## Orbital coupling by the $E_{2g}$ phonon in a model of graphene

**Problem.** A honeycomb sheet has $N$ = 100 two-atom cells, atomic mass $M$ = 12 amu and temperature $T$ = 300 K. One harmonic, zone-centre $E_{2g}$ mode displaces sublattices A and B by $\mp Q/\sqrt{2N}$ along $x$, so its kinetic energy is $M\dot Q^2/2$. Model the Kohn–Sham Hamiltonian in a fixed orthonormal basis by

$$H=\begin{pmatrix}0&f\\f^*&0\end{pmatrix},\qquad f=-\sum_l(t-\gamma\,\delta r_l)\,e^{i\mathbf k\cdot\mathbf a_l}.$$

Here $\mathbf a_l=a(\cos\phi_l,\sin\phi_l)$, with $\phi_l=0,\pm2\pi/3$, are the undisplaced A-to-B bonds and $\delta r_l$ their extensions. Assume $a$ = 0.14 nm, $t$ = 3 eV, $\gamma$ = 50 eV/nm and a phonon energy $\hbar\omega$ = 0.2 eV.

Take $\mathbf k=\mathbf K+(q,0)$, with $\mathbf K=(0,4\pi/(3\sqrt3a))$ and $q$ = 1 nm⁻¹. For lower band $i$ and upper band $j$, find the electron–phonon element, the coupling $d_{ij}=\langle i|\partial_Qj\rangle$ at $Q=0$, and the thermal root mean square of $\hbar\tau_{ij}=\hbar\dot Qd_{ij}$. Work to leading order in $qa$.

**Solution.**

**Student:** The atoms move. Wouldn't a plane-wave calculation need a Pulay term from the moving basis?

**Lecturer:** At fixed cell and cutoff, plane waves are independent of $Q$, so $\partial_Q$, written as a prime, acts on the expansion coefficients. Allow an overlap operator: $H|j\rangle=\varepsilon_jS|j\rangle$, with $\langle i|S|j\rangle=\delta_{ij}$. Differentiate, project on $\langle i|$ and use $\langle i|H=\varepsilon_i\langle i|S$. For $\varepsilon_i\ne\varepsilon_j$,

$$\langle i|S|j'\rangle=\frac{\langle i|H'-\varepsilon_jS'|j\rangle}{\varepsilon_j-\varepsilon_i}.$$

Our model has $S=1$, so the left side is $d_{ij}$ and $S'=0$.

**Student:** And $H'$ is just the change of the ionic potential?

**Lecturer:** No. The Hartree and exchange-correlation potential $V_{\rm Hxc}$ follows the self-consistent density $n$:

$$H'=V_{\rm ion}'+\int\frac{\delta V_{\rm Hxc}}{\delta n(\mathbf r)}\,n'(\mathbf r)\,d^3r.$$

Our $\gamma$ stands for this total change. Define the electron–phonon element as $g_{ij}=Q_0\langle i|H'|j\rangle$, with zero-point amplitude $Q_0=\sqrt{\hbar/(2M\omega)}$. Then

$$d_{ij}=\frac{g_{ij}\sqrt{2M\omega/\hbar}}{\varepsilon_j-\varepsilon_i}.$$

**Student:** But the first-order extensions $\delta r_l=\sqrt{2/N}\,Q\cos\phi_l$ sum to zero. Why doesn't $g_{ij}$ vanish?

**Lecturer:** At $\mathbf K$ they carry phases $e^{i\phi_l}$. Since $\sum_le^{i\phi_l}=0$ and $\sum_l\cos\phi_l\,e^{i\phi_l}=3/2$, expansion to first order in $q$ and $Q$ gives, with Pauli matrices,

$$H=\frac\Delta2\sigma_y+DQ\,\sigma_x,\qquad\Delta=3taq,\qquad D=\frac{3\gamma}{\sqrt{2N}}.$$

The gap at $Q=0$ is $\Delta$ = 1.26 eV. Because $\sigma_x$ exchanges the eigenvectors of $\sigma_y$ up to a phase, $|\langle i|H'|j\rangle|=D$ = 10.6 eV/nm. With $Q_0$ = 2.95 pm, the model gives

$|g_{ij}|=Q_0D$ = **31.3 meV** and $|d_{ij}|=D/\Delta$ = **8.42 nm⁻¹**.

**Student:** That is an inverse length. How does it become an energy?

**Lecturer:** Multiply by $\hbar\dot Q$. Classical equipartition gives $\langle\dot Q^2\rangle=k_BT/M$, so

$$\langle|\hbar\tau_{ij}|^2\rangle_{\rm cl}=\hbar^2|d_{ij}|^2\frac{k_BT}{M}=\frac{2|g_{ij}|^2\,\hbar\omega\,k_BT}{\Delta^2}.$$

With $k_BT$ = 25.9 meV, the root mean square is **2.53 meV**.

**Student:** I don't accept equipartition when $\hbar\omega/k_BT$ = 7.74.

**Lecturer:** Then treat $\dot Q$ as the oscillator's velocity operator. Level $\nu$ has $M\langle\dot Q^2\rangle=(\nu+\tfrac12)\hbar\omega$. Boltzmann averaging gives $(\hbar\omega/2)\coth x$, with $x=\hbar\omega/(2k_BT)$, hence

$$\langle|\hbar\tau_{ij}|^2\rangle=\frac{|g_{ij}|^2(\hbar\omega)^2}{\Delta^2}\coth x.$$

The model's root mean square becomes **4.97 meV**. The quantum mean square exceeds the classical one by the factor $x\coth x$, which is 3.87 here and tends to 1 as $x\to0$.

How hot must the sheet be for equipartition to hold? The plot shows both root mean squares against $T$ at fixed $|g_{ij}|$ = 31.3 meV, $\Delta$ = 1.26 eV and $\hbar\omega$ = 0.2 eV: on cooling, the classical one falls to zero as $\sqrt T$, while the quantum one levels off at the zero-point value $|g_{ij}|\hbar\omega/\Delta$, which it has practically reached at 300 K. The curves come together only well above $T=\hbar\omega/(2k_B)$ = 1160 K, where $x=1$.

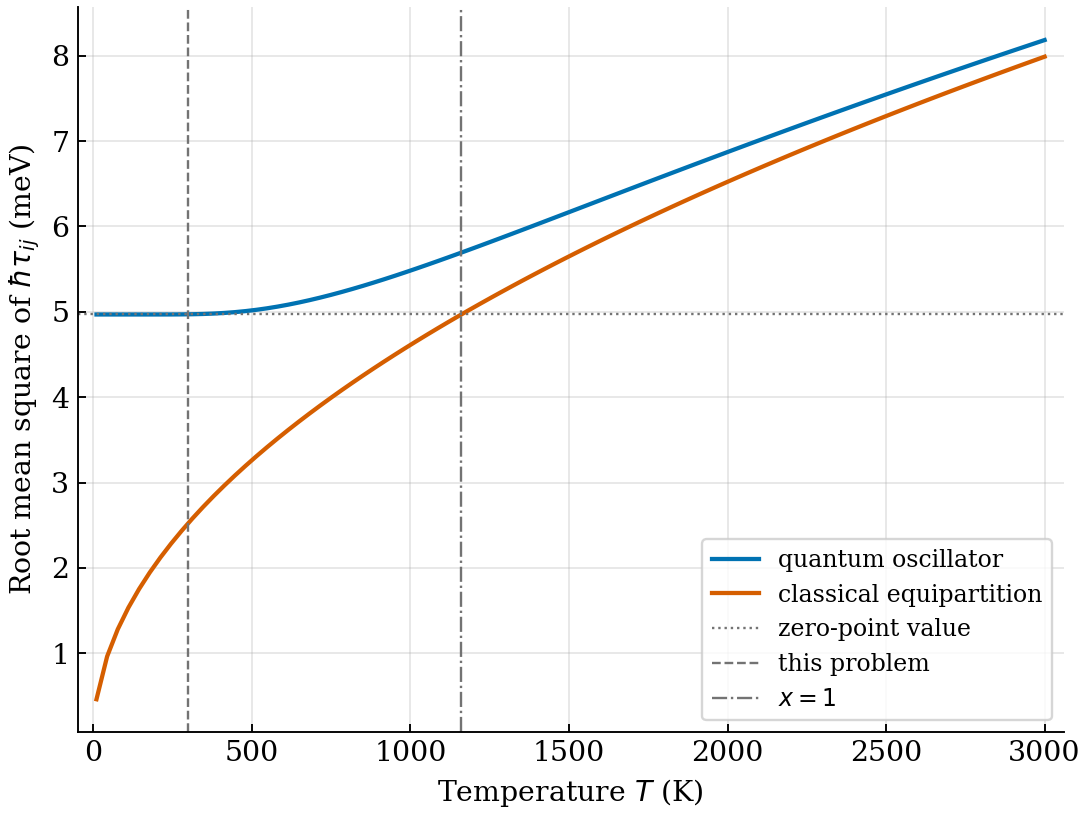

